# Forces times positions: from one molecule to a row of them

Stretch an isolated two-atom molecule by a small uniform strain. If its atoms repel with a pair energy $\phi(d)$ and sit a distance $b$ apart, the energy changes at the rate $b\,\phi'(b)$ per unit strain. The same number follows from the forces: multiply each atom's force by its position, add, and change the sign. This is the Clausius virial.

Now repeat the molecule along a line, one pair per cell of length $L$. The model repulsion is $\phi(d)=2e^{-0.3d^2}$ (hartree and bohr). It stands for no particular material, and the electrons' share of the energy is left out. Each $L$ is a separate structure with the same $b$; the strain then scales every distance in it, including $b$.

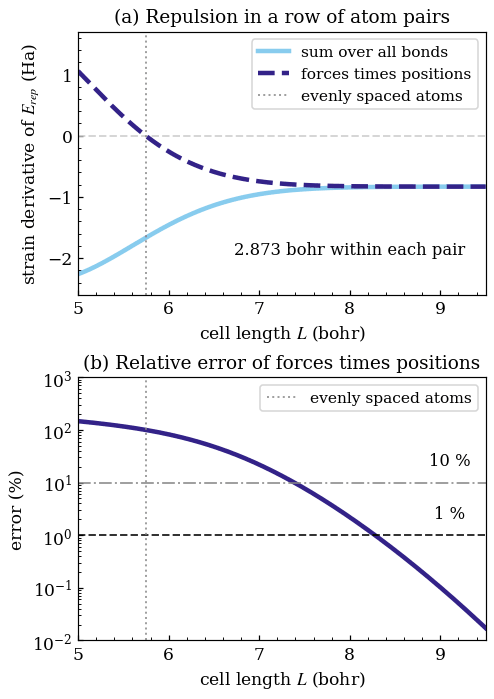

## What carries over

At the right of panel (a) the two curves share a plateau. Its height is the single-molecule value $b\,\phi'(b)$: neighbouring pairs are too far away to matter. The negative sign means that stretching lowers the repulsion energy.

## What changes

Follow the light blue curve left to the dotted line and compare its depth there with the plateau. The ratio counts the equal nearest-neighbour bonds per cell: the gap between pairs, $g=L-b$, has become as short as the pair itself.

The dashed curve does something else at that line. Each atom is now pushed equally from both sides, so its force vanishes, and so does any product of force and position. The bonds are still compressed, but the forces no longer show it.

Keeping only the two nearest bonds makes the difference explicit:

$$
\text{all bonds: } b\,\phi'(b)+g\,\phi'(g),\qquad
\text{forces times positions: } b\,\phi'(b)-b\,\phi'(g).
$$

In a force, pushes from opposite sides subtract. In the strain derivative, both bonds count with the same sign, because stretching lengthens both. To the left of the dotted line the gap is the shorter bond and wins the subtraction, so the simple formula even gets the sign wrong.

## Where the simple formula is good enough

The two expressions differ by $L\,|\phi'(g)|$. Compared with the plateau, this gives an error estimate for well-separated pairs:

$$
\text{relative error}\approx\frac{L\,|\phi'(L-b)|}{b\,|\phi'(b)|}.
$$

Try $L=8$ bohr. The gap is $8-2.873=5.127$ bohr, where $|\phi'|=1.2\times5.127\,e^{-0.3\times5.127^2}\approx0.0023$ Ha/bohr. Multiplying by $L$ gives about 0.018 Ha, to be set against the plateau height in panel (a). Divide, then check your percentage against the curve in panel (b).

For an error below 1 %, the cell must be longer than about 8.3 bohr, which leaves a gap of 5.4 bohr, nearly twice the pair length. If 10 % is acceptable, the upper horizontal line in panel (b) gives the shorter cell that will do. The step between these two limits is less than one bohr, because the Gaussian repulsion dies off so quickly. A longer-ranged repulsion would need wider gaps, but the estimate shows what to test: the force across the gap, weighted by the whole cell length.

## A condition the single molecule never needed

In a periodic row, an atom may be listed at any of its repeated positions. The force on it stays the same, but its coordinate changes by $L$. Take $L=8.3$ bohr, where the simple formula is good to about 1 %, and put the first atom at the origin. Listing the second atom one cell to the left moves its coordinate from $2.87$ to $-5.43$ bohr. The result changes from about $-0.83$ Ha to

$$
-0.83\times\frac{-5.43}{2.87}\approx+1.57\ \text{Ha}.
$$

Nothing physical has moved. The sum over all bonds is unaffected, since it uses only distances between atoms. The range found above therefore holds for coordinates that keep each molecule whole; a program that wraps atoms back into the cell can cut a molecule in two and spoil the result at any separation.